# Threshold roll-off of an undoped fin at low drain bias

The quantity I want is the threshold reduction of a short n-channel fin,

$$
\Delta V_T = V_{T\infty}-V_T(L),
$$

where $V_T(L)$ is the threshold voltage at gate length $L$ and $V_{T\infty}$ is its limit for $L\to\infty$. A positive $\Delta V_T$ means that the short device turns on at a lower gate voltage. I first reduce the electrostatics of the fin to an equation along the channel, then solve it, locate the barrier, and impose the threshold condition. The drain bias is kept in the general solution, so that the limit of zero drain bias can be checked.

## Premises and conventions

The coordinate $x$ runs from source ($x=0$) to drain ($x=L$). The coordinate $y$ runs across the fin width $W$, from one gated sidewall at $y=-W/2$ to the other at $y=W/2$. My premises are these.

1. Both sidewalls carry the same gate and the same insulator, and nothing varies along the fin height.
2. The body is undoped, has a uniform permittivity $\varepsilon_s$, and its mobile charge is left out of Poisson's equation up to and at threshold. The potential in the body then obeys Laplace's equation.
3. The insulator is free of charge and acts as a capacitance $C_i$ per unit sidewall area. The field along $x$ inside it is left out, and the interface carries no charge.
4. Across the fin the potential is a parabola in $y$, and Laplace's equation is imposed on the mid-plane $y=0$.
5. The channel ends on the mid-plane are held at $V_b$ at the source and $V_b+V_D$ at the drain, with $V_D\ge 0$. The value $V_b$ does not depend on $L$ or on the gate voltage.
6. Threshold is the gate voltage at which the lowest mid-plane potential between source and drain equals a fixed value $\phi_t$, with $\phi_t<V_b$. The value $\phi_t$ does not depend on $L$ or $V_D$.

The source terminal is the reference for $V_G$ and $V_D$. An electron has potential energy $-q\phi$, with $q>0$, so the lowest potential along the channel is the top of the electron barrier. I write the gate drive as

$$
\phi_g = V_G-V_{FB},
$$

where the constant $V_{FB}$ contains the work-function difference and the choice of the zero of potential. Adding one constant to $\phi$, $\phi_g$, $V_b$ and $\phi_t$ changes none of the differences used below.

## From the fin cross-section to one equation

By the mirror symmetry of premise 1, the parabola has no term linear in $y$:

$$
\phi(x,y)=\phi_c(x)+a(x)\,y^2 .
$$

Here $\phi_c$ is the mid-plane potential. The coefficient $a$ follows from continuity of the normal displacement at $y=W/2$. The gate lies at larger $y$, so the condition reads

$$
\varepsilon_s\left.\frac{\partial\phi}{\partial y}\right|_{W/2}
= C_i\left[\phi_g-\phi(x,W/2)\right].
$$

Inserting the parabola gives

$$
\varepsilon_s aW = C_i\left(\phi_g-\phi_c-\frac{aW^2}{4}\right).
$$

I collect the terms in $a$ and divide by $C_i$:

$$
a=\frac{\phi_g-\phi_c}{W^2/4+\varepsilon_sW/C_i}.
$$

On the mid-plane the two second derivatives are $\phi_c''$ and $2a$, where a prime denotes $d/dx$. Laplace's equation there is $\phi_c''+2a=0$. With the expression for $a$ it becomes

$$
\phi_c''=\frac{\phi_c-\phi_g}{\lambda^2},
\qquad
\lambda^2=\frac{W^2}{8}+\frac{\varepsilon_sW}{2C_i}.
$$

This is the quasi-two-dimensional equation. The fin width, the body permittivity and the insulator capacitance enter through the scale length $\lambda$. From here on I treat $\lambda$ as a known length.

## Potential along the channel

I measure position from the middle of the channel in units of $\lambda$ and define

$$
s=\frac{x-L/2}{\lambda},\qquad u=\frac{L}{2\lambda}.
$$

The ends are at $s=-u$ and $s=u$. The difference $\phi_c-\phi_g$ equals its own second derivative with respect to $s$, so it is a combination of $\cosh s$ and $\sinh s$. The even part must equal the mean of the two end values at $s=u$, and the odd part must equal half their difference. This fixes both coefficients:

$$
\phi_c(s)=\phi_g
+\left(V_b+\frac{V_D}{2}-\phi_g\right)\frac{\cosh s}{\cosh u}
+\frac{V_D}{2}\,\frac{\sinh s}{\sinh u}.
$$

At $s=-u$ the last two terms add to $V_b-\phi_g$, and at $s=u$ they add to $V_b+V_D-\phi_g$, as premise 5 requires.

The solution is unique. If two solutions had the same end values, their difference $\delta$ would satisfy $\delta''=\delta/\lambda^2$ and vanish at both ends. Multiplying by $\delta$ and integrating by parts gives

$$
\int_0^L\left[(\delta')^2+\frac{\delta^2}{\lambda^2}\right]dx=0 .
$$

Both terms are non-negative, so $\delta=0$ throughout the channel.

## The barrier at zero drain bias

With $V_D=0$ the odd term disappears:

$$
\phi_c(s)=\phi_g+(V_b-\phi_g)\frac{\cosh s}{\cosh u}.
$$

The position of the lowest potential depends on the sign of $V_b-\phi_g$, so I take the cases in turn.

- If $\phi_g<V_b$, the coefficient of $\cosh s$ is positive. Since $\cosh s$ has its minimum at $s=0$, the lowest potential lies in the middle of the channel.
- If $\phi_g\ge V_b$, the coefficient is zero or negative. The lowest potential is then the end value $V_b$, which exceeds $\phi_t$, so the threshold condition cannot be met.

Threshold therefore belongs to the first case. Setting $s=0$ gives the barrier potential

$$
\phi_{\min}=\phi_g+\frac{V_b-\phi_g}{\cosh u}
=\phi_g\left(1-\frac{1}{\cosh u}\right)+\frac{V_b}{\cosh u}.
$$

The first form shows that the channel ends raise the barrier potential above $\phi_g$. The second form shows how strongly the gate controls it:

$$
\frac{d\phi_{\min}}{dV_G}=1-\frac{1}{\cosh u}.
$$

For finite $L$ this slope lies between 0 and 1, so a given change of the barrier potential takes a larger change of the gate voltage.

The barrier point is a saddle of the potential in the fin. Because $\phi_c>\phi_g$, the coefficient $a$ is negative, and the mid-plane has the highest potential across the width. Along the channel the same point has the lowest potential. An electron crossing from source to drain at this cross-section thus meets its lowest barrier on the mid-plane, which is where premise 6 places the threshold condition.

## Threshold condition and result

For $L\to\infty$ at fixed $\lambda$, $\cosh u$ grows without bound and $\phi_{\min}\to\phi_g$. The long-channel threshold condition is then $\phi_g=\phi_t$, or

$$
V_{T\infty}=V_{FB}+\phi_t .
$$

For finite $L$ I set $\phi_{\min}=\phi_t$ and multiply by $\cosh u$:

$$
\phi_g(\cosh u-1)+V_b=\phi_t\cosh u .
$$

Since $u>0$, the factor $\cosh u-1$ is positive and I may divide by it:

$$
\phi_g=\frac{\phi_t\cosh u-V_b}{\cosh u-1}.
$$

The assumption $\phi_g<V_b$ has to hold for this value. Subtracting gives

$$
V_b-\phi_g=\frac{(V_b-\phi_t)\cosh u}{\cosh u-1}>0,
$$

so it does. The constant $V_{FB}$ cancels in the difference of the two thresholds:

$$
\Delta V_T=\phi_t-\frac{\phi_t\cosh u-V_b}{\cosh u-1}
=\frac{\phi_t\cosh u-\phi_t-\phi_t\cosh u+V_b}{\cosh u-1}.
$$

The terms in $\phi_t\cosh u$ cancel, which leaves

$$
\boxed{\;\Delta V_T=\frac{V_b-\phi_t}{\cosh\!\left(\dfrac{L}{2\lambda}\right)-1}\;}
\qquad (V_D\to0).
$$

The $-1$ in the denominator comes from the reduced gate control. To see this, I hold the gate at the long-channel threshold, $\phi_g=\phi_t$. The barrier potential then exceeds $\phi_t$ by

$$
\delta\phi=\frac{V_b-\phi_t}{\cosh u}.
$$

To remove this excess, the gate voltage must fall by $\delta\phi$ divided by the slope $1-1/\cosh u$. Since $\phi_{\min}$ is linear in $V_G$, this division gives the full threshold reduction:

$$
\frac{\delta\phi}{1-1/\cosh u}=\frac{V_b-\phi_t}{\cosh u-1}.
$$

The threshold reduction is therefore larger than the barrier shift at fixed gate voltage, by the factor $\cosh u/(\cosh u-1)$.

## How the limit of zero drain bias is reached

I now keep a small $V_D>0$ and ask how $\Delta V_T$ departs from the boxed result. Let

$$
D=V_b-\phi_t,\qquad m=D+\frac{V_D}{2},\qquad \Delta=\phi_t-\phi_g .
$$

At threshold $\Delta$ is the threshold reduction. Both ends lie above $\phi_t$, so the minimum is at an interior point $s^*$. There the second derivative is non-negative, and the channel equation gives $\phi_t\ge\phi_g$. Equality would mean that $\phi_c-\phi_g$ and its slope both vanish at $s^*$, which makes $\phi_c=\phi_g=\phi_t$ everywhere and contradicts the end values. Hence $\Delta>0$.

With

$$
P=\frac{m+\Delta}{\cosh u},\qquad Q=\frac{V_D}{2\sinh u},
$$

the potential is $\phi_c-\phi_g=P\cosh s+Q\sinh s$. At the minimum its value is $\Delta$ and its slope is zero:

$$
P\cosh s^*+Q\sinh s^*=\Delta,\qquad
P\sinh s^*+Q\cosh s^*=0 .
$$

Squaring both equations and subtracting the second from the first removes $s^*$, because $\cosh^2s^*-\sinh^2s^*=1$:

$$
\Delta^2=P^2-Q^2=\frac{(m+\Delta)^2}{\cosh^2u}-\frac{V_D^2}{4\sinh^2u}.
$$

Multiplying by $\cosh^2u$ and using $\cosh^2u-1=\sinh^2u$ turns this into a quadratic equation:

$$
\Delta^2\sinh^2u-2m\Delta-m^2+\frac{V_D^2\cosh^2u}{4\sinh^2u}=0 .
$$

Its roots are

$$
\Delta=\frac{m\pm\cosh u\,\sqrt{m^2-V_D^2/4}}{\sinh^2u},
\qquad m^2-\frac{V_D^2}{4}=D(D+V_D).
$$

At $V_D=0$ the root with the minus sign equals $D(1-\cosh u)/\sinh^2u$, which is negative. By continuity it stays negative for small enough $V_D$, while the threshold requires $\Delta>0$. The plus sign therefore applies:

$$
\Delta V_T(V_D)=
\frac{D+V_D/2+\cosh u\,\sqrt{D(D+V_D)}}{\sinh^2u}.
$$

This root does describe a barrier inside the channel. The slope condition gives $\tanh s^*=-Q/P$, and this ratio tends to zero with $V_D$, so $s^*$ lies near the middle for small $V_D$. The minus sign places it on the source side.

At $V_D=0$ the numerator is $D(1+\cosh u)$. Since $\sinh^2u=(\cosh u-1)(\cosh u+1)$, the boxed result is recovered. For the first correction I expand the square root,

$$
\sqrt{D(D+V_D)}=D+\frac{V_D}{2}+O(V_D^2),
$$

and obtain

$$
\Delta V_T(V_D)=\frac{V_b-\phi_t+V_D/2}{\cosh u-1}+O(V_D^2).
$$

To first order, a small drain bias acts as if both channel ends were raised by $V_D/2$. The linear expression lies above the full one for $V_D>0$, because $D(D+V_D)=m^2-V_D^2/4<m^2$ and the square root is therefore smaller than $m$.

## Dependence on gate length

The identity $\cosh u-1=2\sinh^2(u/2)$ gives a form with a single hyperbolic function:

$$
\Delta V_T=\frac{V_b-\phi_t}{2\sinh^2\!\left(L/4\lambda\right)}.
$$

Writing the hyperbolic sine in exponentials gives

$$
\Delta V_T=\frac{2(V_b-\phi_t)\,e^{-L/2\lambda}}{\left(1-e^{-L/2\lambda}\right)^2}.
$$

For $L/\lambda\to\infty$ the denominator tends to 1, and the roll-off decays as $e^{-L/2\lambda}$. The length in this exponential is $2\lambda$ because the barrier sits at a distance $L/2$ from each end.

For variability I need the response to a small change of gate length at fixed $\lambda$, $V_b$ and $\phi_t$. Taking the logarithm of the single-function form and differentiating with respect to $L$ gives

$$
\frac{1}{\Delta V_T}\frac{d\,\Delta V_T}{dL}
=-\frac{1}{2\lambda}\coth\!\left(\frac{L}{4\lambda}\right).
$$

Since $V_{T\infty}$ does not depend on $L$, the threshold voltage itself changes with the opposite sign:

$$
\frac{dV_T}{dL}=\frac{\Delta V_T}{2\lambda}\coth\!\left(\frac{L}{4\lambda}\right)>0 .
$$

A gate that is printed shorter has a lower threshold.

The boxed formula can also be solved for length. If the threshold reduction may not exceed $\Delta_{\max}>0$, then $\cosh u\ge1+(V_b-\phi_t)/\Delta_{\max}$, and the gate length must satisfy

$$
L\ge 2\lambda\,\operatorname{arcosh}\!\left(1+\frac{V_b-\phi_t}{\Delta_{\max}}\right).
$$

At fixed potentials and a fixed allowance, the shortest permitted gate length is proportional to $\lambda$.

## Numerical illustration: an InGaAs fin

I take an undoped InGaAs fin with $\lambda=$ 6 nm and $L=$ 40 nm. For the potentials I use the assumed model values $V_b=$ 0.6 V and $\phi_t=$ 0.3 V, measured from a common zero. The results below belong to this model fin.

The reduced half-length is $u=L/(2\lambda)=$ 3.33, which gives $\cosh u=$ 14.0. The potential difference that drives the roll-off is $V_b-\phi_t=$ 0.300 V. At vanishing drain bias,

$$
\Delta V_T=\frac{V_b-\phi_t}{\cosh u-1},
$$

which comes to 23.0 mV. With the gate held at the long-channel threshold, the barrier potential is shifted by the smaller amount 21.4 mV. The difference between these two values is the effect of the reduced gate control.

Gate length $L$ is varied in the plot of these two quantities, with $\lambda=$ 6 nm, $V_b=$ 0.6 V and $\phi_t=$ 0.3 V held fixed and the drain bias vanishing. The threshold reduction lies above the barrier shift throughout, most clearly in short channels. Toward long channels the two curves merge and become straight on the logarithmic scale, which is the exponential decay of the roll-off.

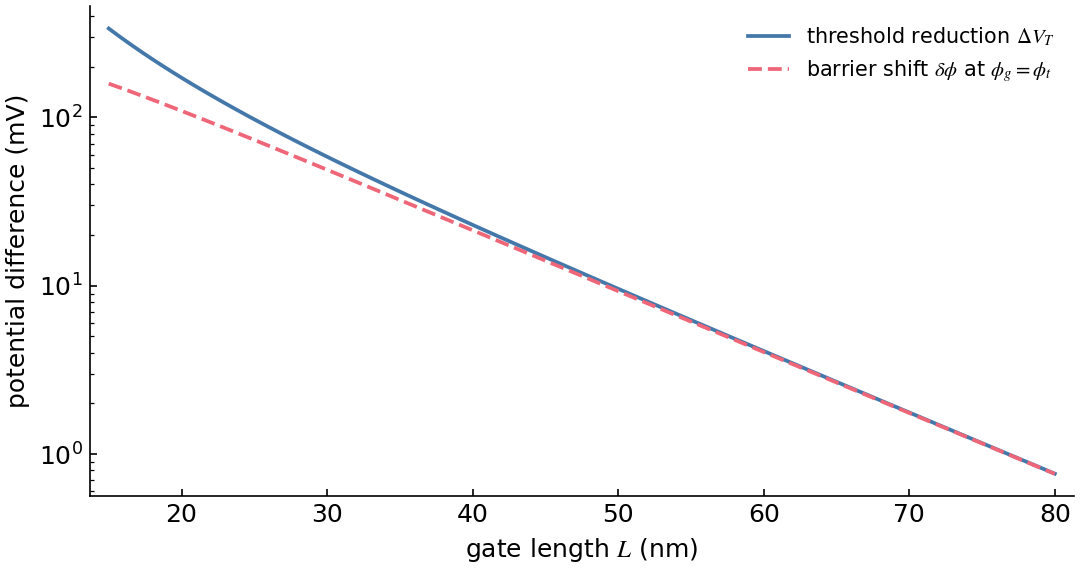

To test the low-bias limit in the same fin, I apply $V_D=$ 50 mV. The closed expression with drain bias gives a threshold reduction of 24.9 mV, and its linear form gives 24.9 mV. The barrier then lies at $x=$ 19.6 nm, on the source side of the middle.

At vanishing drain bias the sensitivity $dV_T/dL$ is 2.06 mV/nm. To first order, a gate that is 1 nm shorter therefore has a threshold lower by 2.06 mV.